# Choosing a supercell for a charged defect in ZnO

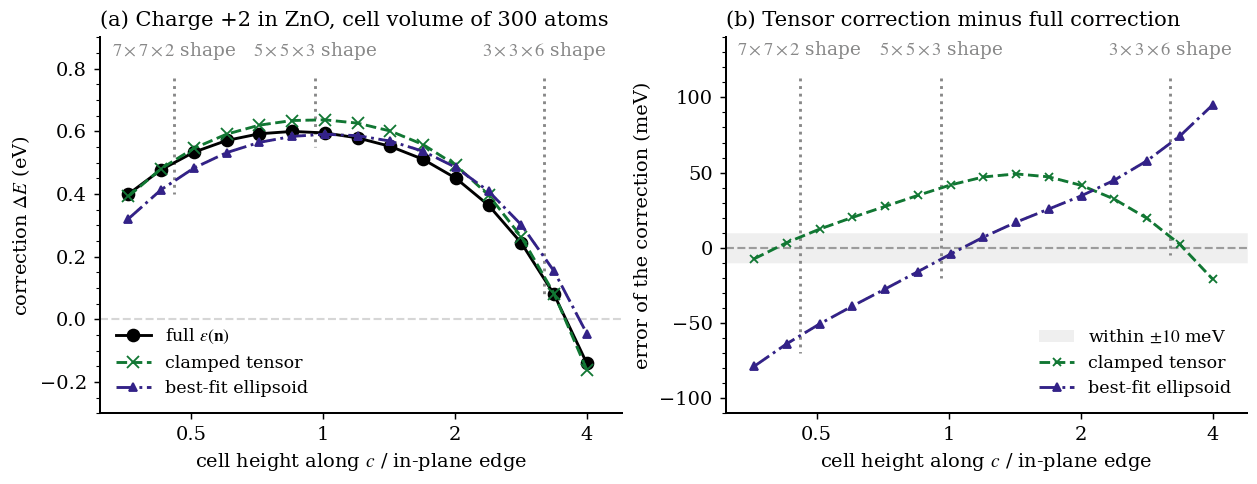

Suppose your correction code accepts only a permittivity tensor. You have a +2 defect in ZnO, you can afford about 600 atoms, and you want the tensor to cost you no more than 10 meV. Which tensor, and which cell?

Start in the left panel with the black curve. It is the image correction from a continuum model with rounded ZnO constants, atoms relaxed and cell vectors fixed. Its permittivity depends on direction, because the defect's field strains this piezoelectric crystal and the strain adds screening. No tensor reproduces that dependence exactly. The green one leaves the strain response out. The blue one is the ellipsoid fitted to the full function over all directions.

Now the right panel, where black has become the zero line. Go to the middle dotted line, the 5×5×3 shape, and read the green curve. It stands about four times as high as the edge of the grey band. Can we buy our way out with a larger cell? At fixed shape this error falls as one over the edge length, so every edge must grow fourfold. That means 64 times the volume: $64\times300\approx19\,000$ atoms. Changing the tensor is cheaper.

So follow blue. It passes through the grey band once, and where it meets zero is the shape we want. That shape is the same for every cell size, since enlarging the cell shrinks the whole error curve towards zero without moving its crossings.

Next we need a cell that can be built. With $n_a$ unit cells along each in-plane edge and $n_c$ along the axis, the lattice constants give

$$\text{height/edge}=\frac{0.52\,n_c}{0.325\,n_a}=1.6\,\frac{n_c}{n_a}.$$

Try 6×6×4. The ratio is 1.07, and at four atoms per unit cell it has 576 atoms. Find 1.07 on the axis, just right of the tick at 1, and go up to blue. That is our choice: 6×6×4 with the fitted ellipsoid.

Why does blue do well here? In a compact cell the correction depends mostly on the average of $1/\varepsilon$ over directions, and the fit gets that average nearly right. Stretch or flatten the cell and individual directions begin to count.

If your problem forces the flat 7×7×2 shape on you, compare the curves at the left dotted line and change tensor. Green's success there is a cancellation between near images, far images and background, so don't carry it over to another shape.

The grey band covers only the error of using a tensor. The defect's own elastic dipole can add something of similar size. And with permittivities and piezoelectric constants from your own calculation, locate the blue crossing again before you fix the cell.